Orientation dependence of the multivalley ballistic limit

An electron gas in a semiconductor with several conduction-band valleys meets a metal at a plane interface with unit normal n. Valley s has the dispersion

E_s(k) = (ħ²/2) k·M_s⁻¹·k,

where k is measured from the valley centre, M_s is the symmetric, positive definite mass tensor, and all valleys share the energy minimum E = 0. The Fermi energy E_F > 0 is counted from this minimum. The elementary charge is q > 0, h = 2πħ, and each orbital state holds two spins. The specific contact resistivity ρ is V/J for small V, where J is the current density and qV is the difference of the electrochemical potentials of the two electron reservoirs. Define the projected mass of a valley as

m_s(n) = √(det(M_s) n·M_s⁻¹·n).

At zero temperature the smallest contact resistivity that the semiconductor permits obeys

1/ρ_min = (2q²/h) (E_F/(2πħ²)) Σ_s m_s(n).   (1)

Two derivations follow. The first counts the transverse modes at the Fermi energy. The second computes a thermal one-way flux and takes its limit at zero temperature.

First derivation: counting transverse modes

Step 1. Current and transmission. Take an interface of area A with periodic boundary conditions in its plane, and split the wave vector as k = k_∥ + κn with k_∥·n = 0. For fixed k_∥, valley and spin, the states in dκ that move toward the contact carry the particle current f v dκ/(2π), where f is their occupation and v = (1/ħ)∂E/∂κ > 0. Since v dκ = dE/ħ, this current is f dE/h. The velocity has cancelled against the one-dimensional density of states.

Let t(E) be the matrix of transmission amplitudes from the incoming semiconductor modes to the outgoing metal modes, with all modes normalised to unit flux. The interface scatters elastically, so its scattering matrix is unitary and the total transmission is the same in both directions. The net electrical current is therefore

JA = (q/h) ∫ Tr[t†t] (f₁ − f₂) dE,

where f₁ and f₂ are the Fermi functions of the semiconductor and metal reservoirs, and the trace includes spin. The factor f₁ − f₂ is already of first order in V. A change of t or of the band edge with bias thus enters J in second order. At zero temperature f₁ − f₂ selects an energy window of width qV at E_F, and

1/ρ = (q²/(hA)) Tr[t†t] at E = E_F.

Step 2. The bound. Let r contain the reflection amplitudes back into the semiconductor. Unitarity gives t†t + r†r = 1 on the space of incoming semiconductor modes. Both terms have non-negative eigenvalues, so every eigenvalue of t†t lies between 0 and 1. If the semiconductor has 𝒩 incoming modes per spin, then Tr[t†t] ≤ 2𝒩 and

1/ρ ≤ (2q²/h) 𝒩/A.

Equality requires r = 0. It also requires at least 𝒩 modes per spin in the metal, because the rank of t cannot exceed the number of outgoing metal modes.

Step 3. Which transverse wave vectors give a mode. Drop the valley label and write

a = n·M⁻¹·n,   b = n·M⁻¹·k_∥,   c = k_∥·M⁻¹·k_∥.

The energy is then a quadratic function of κ:

E = (ħ²/2)(aκ² + 2bκ + c) = (ħ²/2)[a(κ + b/a)² + c − b²/a].

Its minimum over κ is (ħ²/2)(c − b²/a), reached at κ = −b/a. If this minimum lies below E_F, the equation E = E_F has two roots placed symmetrically about −b/a. The normal velocity is v = ħ(aκ + b), which has opposite signs at the two roots. One root moves toward the contact and the other moves away. Each k_∥ with minimum energy below E_F therefore supplies one incoming mode per valley and spin. For a tilted valley the centre of the two roots is displaced from κ = 0, but the count remains one.

Two valleys can project onto the same k_∥. Their states differ in the normal wave vector and are distinct, so both modes are counted.

Step 4. Area of the allowed region. In an orthonormal basis whose third vector is n, write the inverse mass tensor in blocks:

M⁻¹ = [[C, β], [βᵀ, a]].

Here C is a symmetric 2 × 2 matrix and β is a column of two components. Since b = βᵀk_∥ and c = k_∥ᵀCk_∥, the condition for a mode reads

(ħ²/2) k_∥ᵀ S k_∥ < E_F,   S = C − ββᵀ/a.

The matrix S is the Schur complement of a in M⁻¹. The block determinant formula gives

det(M⁻¹) = a det(S),   hence   det(S) = 1/(a det(M)).

The allowed k_∥ fill an ellipse. Along the eigenvectors of S, with eigenvalues σ₁ and σ₂, its semi-axes are √(2E_F/(ħ²σ₁)) and √(2E_F/(ħ²σ₂)). Its area is

Ω = π (2E_F/ħ²)/√det(S) = (2πE_F/ħ²) √(a det(M)) = (2πE_F/ħ²) m(n).

This ellipse is the shadow of the Fermi ellipsoid on the interface plane.

Step 5. The sum. Periodic boundary conditions place A/(2π)² transverse wave vectors in a unit area of the k_∥ plane when A is large. Hence

𝒩/A = Σ_s Ω_s/(2π)² = (E_F/(2πħ²)) Σ_s m_s(n).

Inserting this into the bound of step 2, with equality, gives equation (1).

Second derivation: one-way thermal flux

Step 1. Balance of two fluxes. Let the temperature T be positive at first. The semiconductor reservoir has the chemical potential μ, counted from the valley minimum. Electrons in it strike unit area of the contact at the rate

Φ(μ) = Σ_s 2 ∫ d³k/(2π)³ v_n Θ(v_n) f(E_s),

with f(E) = 1/(exp((E − μ)/(k_B T)) + 1), v_n = n·v, v = ħM_s⁻¹·k, and Θ the unit step function.

Suppose that every arriving electron enters the metal and is absorbed there. The return flux is then supplied by the metal and depends on the metal's chemical potential μ₂, not on that of the semiconductor. When the two potentials are equal, the net flux vanishes. The return flux is therefore Φ(μ₂), with the same function Φ and with μ₂ counted from the same valley minimum. For μ₁ − μ₂ = qV,

J = q[Φ(μ₁) − Φ(μ₂)],   and so   1/ρ = q² dΦ/dμ   as V → 0.

A common shift of μ₁ and μ₂ relative to the band edge changes this difference in second order.

Suppose instead that an electron in state k enters the metal with probability P_s(k), where 0 ≤ P_s ≤ 1. The same equilibrium argument then inserts P_s into the integrand. The derivative df/dμ is positive, and so is v_nΘ(v_n) wherever it differs from zero. The conductance per area therefore cannot exceed its value for P_s = 1, and complete entry gives the minimum resistivity.

Step 2. Turning each ellipsoid into a sphere. For one valley put

k = M^(1/2)·u/ħ.

Then E = u²/2, and the volume element is d³k = √det(M) d³u/ħ³. The normal velocity becomes

v_n = n·M^(−1/2)·u = √(n·M⁻¹·n) u cos θ,

where θ is the angle between u and the fixed vector M^(−1/2)·n, whose length is √(n·M⁻¹·n). The energy depends on u alone and the velocity factor on cos θ. The anisotropy has collected in the single prefactor √det(M) √(n·M⁻¹·n) = m(n).

Step 3. The angular and radial integrals. The forward hemisphere contributes

∫ cos θ dΩ_u = 2π ∫₀^(π/2) cos θ sin θ dθ = π.

The contribution of the valley to the flux is therefore

Φ_s = (2/(8π³ħ³)) m_s(n) π ∫₀^∞ u³ f du.

With u du = dE and u² = 2E this becomes

Φ_s = (m_s(n)/(2π²ħ³)) ∫₀^∞ E f(E) dE.

Step 4. The response. Since ∂f/∂μ = −∂f/∂E, an integration by parts gives

d/dμ ∫₀^∞ E f dE = −∫₀^∞ E (∂f/∂E) dE = ∫₀^∞ f dE = k_B T ln(1 + exp(μ/(k_B T))).

The boundary term vanishes at E = 0 through the factor E, and at infinity through the exponential decay of f. The minimum contact resistivity at temperature T follows:

1/ρ_min(T) = (q²/(2π²ħ³)) k_B T ln(1 + exp(μ/(k_B T))) Σ_s m_s(n).   (2)

Step 5. Zero temperature. For μ > 0 the identity

k_B T ln(1 + exp(μ/(k_B T))) = μ + k_B T ln(1 + exp(−μ/(k_B T)))

shows that the left side tends to μ as T → 0, where μ becomes E_F. Hence

1/ρ_min = (q²E_F/(2π²ħ³)) Σ_s m_s(n).

Because 2/(h · 2πħ²) = 1/(2π²ħ³), this is equation (1).

What each route assumes

Both routes assume reservoirs in internal equilibrium, a voltage defined between these reservoirs, linear response, a plane interface, and ellipsoidal valleys with a common minimum and separate Fermi surfaces. Both leave out scattering between the semiconductor reservoir and the interface.

The mode count assumes elastic scattering described by a unitary matrix. Its bound permits the interface to mix transverse wave vectors and valleys, because the trace was bounded without any selection rule. It works at zero temperature from the start, so the dispersion enters through the states at E_F.

The flux calculation assumes occupation probabilities and entry probabilities, with no phase relation between different states. It uses the equilibrium balance to fix the return flux. Equation (2) further assumes that the parabolic dispersion holds at all energies that contribute to the thermal integral. In the zero-temperature limit this requirement contracts to the Fermi surface.

Attaining the limit means r = 0 in the first route and P_s = 1 in the second. A contact that reflects part of the incident flux has a larger ρ.

Six valleys on the cube axes

Consider a model of heavily doped n-type silicon with six equal valleys, two on each cube axis. Each has mass m_l along its own axis and m_t in the two perpendicular directions. For a valley on axis i, with n_i the component of n along that axis,

det(M) = m_l m_t²,   n·M⁻¹·n = n_i²/m_l + (1 − n_i²)/m_t,

m_i(n) = √(m_t² n_i² + m_l m_t (1 − n_i²)).

The sums over all six valleys for three contact planes are

(100): Σm = 2m_t + 4√(m_l m_t)
(110): Σm = 4√(m_t(m_l + m_t)/2) + 2√(m_l m_t)
(111): Σm = 6√((m_t² + 2m_l m_t)/3)

The planes (100) and (111) are the extremes among all orientations. To prove this, set x_i = n_i², so that x₁ + x₂ + x₃ = 1, and write m_i = φ(x_i) with

φ(x) = √(m_l m_t − m_t(m_l − m_t)x).

This is the square root of a linear function, hence concave on 0 ≤ x ≤ 1. Jensen's inequality gives φ(x₁) + φ(x₂) + φ(x₃) ≤ 3φ(1/3), which is the (111) value after doubling. Concavity also gives φ(x) ≥ xφ(1) + (1 − x)φ(0). Summing over the axes yields φ(x₁) + φ(x₂) + φ(x₃) ≥ φ(1) + 2φ(0), which is the (100) value after doubling. At equal E_F, the (100) contact therefore has the largest ρ_min and the (111) contact the smallest.

The size of this effect is bounded when m_l ≥ m_t. With y = √(m_l/m_t),

[ρ_min(100)/ρ_min(111)]² = 3(1 + 2y²)/(1 + 2y)².

The derivative of the right side with respect to y is 12(y − 1)/(1 + 2y)³. The squared ratio thus rises from 1 at y = 1 toward 3/2 as y → ∞. The ratio of the two resistivities stays below √(3/2), however elongated the valleys are.

Fermi energy and numerical values

The Fermi ellipsoid of one valley has the volume (4π/3)(2E_F)^(3/2) √det(M)/ħ³. Multiplying by 2/(2π)³ for spin and state density, and by 6 for the valleys, gives the electron density

n_e = 6 (2m_d E_F)^(3/2)/(3π²ħ³),   m_d = (m_l m_t²)^(1/3).

Solving for the Fermi energy,

E_F = (ħ²/(2m_d)) (π²n_e/2)^(2/3).

Equation (1) then takes the form

1/ρ_min = (q²/h) (π²n_e/2)^(2/3) Σm/(2πm_d).

At fixed masses and orientation, ρ_min falls as n_e^(−2/3).

Let the electron density be 3 × 10²⁰ cm⁻³, and take the assumed masses m_l = 0.9 m_e and m_t = 0.2 m_e, where m_e is the free-electron mass. Then m_d = 0.330 m_e and E_F = 150 meV. The model gives at zero temperature:

Plane (100): Σm = 2.10 m_e, ρ_min = 1.97 × 10⁻¹⁰ Ω cm²
Plane (110): Σm = 2.18 m_e, ρ_min = 1.90 × 10⁻¹⁰ Ω cm²
Plane (111): Σm = 2.19 m_e, ρ_min = 1.88 × 10⁻¹⁰ Ω cm²

For the (100) plane, each of the two valleys on the normal has the projected mass m_t = 0.2 m_e. Each of the four side valleys has √(m_l m_t) = 0.424 m_e. The side valleys turn their long axes into the interface plane and cast larger shadows. Together they carry 80.9 percent of the current. The ratio ρ_min(100)/ρ_min(111) is 1.045, below the bound √(3/2) = 1.225.

The concavity argument, which makes (100) and (111) the extreme planes, is illustrated by ρ_min at zero temperature as n turns from [100] through [111] to [011], with n_e = 3 × 10²⁰ cm⁻³, m_l = 0.9 m_e and m_t = 0.2 m_e held fixed. The resistivity falls from its largest value at (100) to its smallest at (111), then rises a little toward (011), which is equivalent to (110).

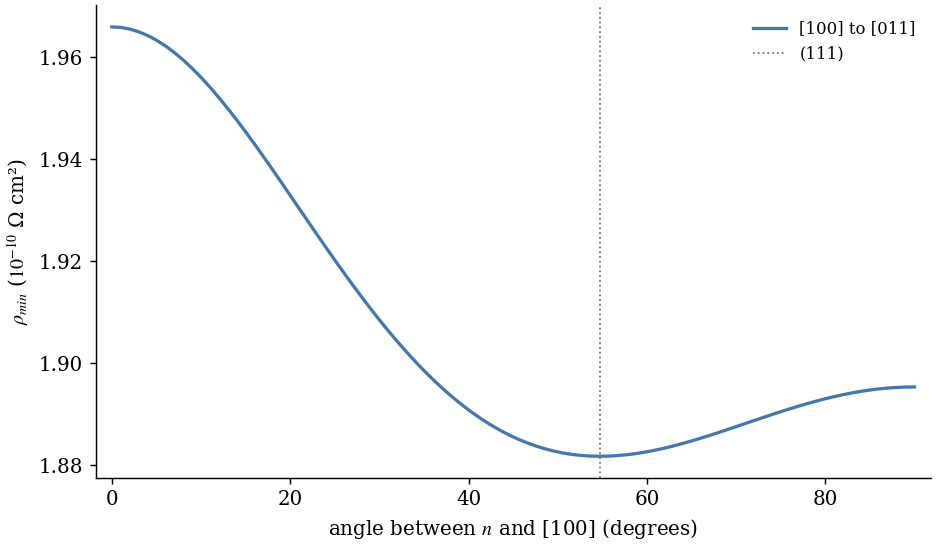

Problems

1. Replace the shadow of a tilted Fermi ellipsoid by its central section κ = 0. By what factor is the mode count of one valley too small when n lies midway between the long axis and a short axis?

Solution. The section is the ellipse (ħ²/2)k_∥ᵀCk_∥ < E_F. The cofactor formula for the inverse of M⁻¹ gives det(C) = (n·M·n)/det(M). The section therefore replaces m(n) by √(det(M)/(n·M·n)). The ratio of shadow to section is √((n·M⁻¹·n)(n·M·n)). For the stated direction both quadratic forms are averages over the two axes, and the ratio becomes (m_l + m_t)/(2√(m_l m_t)). With the assumed masses it equals 1.30. The correct count is larger by this factor.

2. Keep μ at the zero-temperature value of E_F found above and raise the temperature to 300 K. By how much does 1/ρ_min change?

Solution. Dividing equation (2) by equation (1) gives 1 + (k_B T/E_F) ln(1 + exp(−E_F/(k_B T))). The increase is 0.0523 percent at fixed μ.

3. A valley splitting empties some valleys of the (100) contact while n_e stays fixed. Find 1/ρ_min relative to the six-valley value when the electrons occupy (a) the two valleys on the normal, (b) the four side valleys. Count E_F from the minimum of the occupied valleys.

Solution. With g equal occupied valleys, E_F is proportional to (n_e/g)^(2/3). Relative to six valleys it grows by (6/g)^(2/3). The conductance ratios are

(a) 3^(2/3) · 2m_t/(2m_t + 4√(m_l m_t)) = 0.397,
(b) (3/2)^(2/3) · 4√(m_l m_t)/(2m_t + 4√(m_l m_t)) = 1.06.

For the assumed masses, case (a) raises the minimum contact resistivity and case (b) lowers it. In case (b) the higher Fermi energy outweighs the loss of the two valleys with the smaller shadows.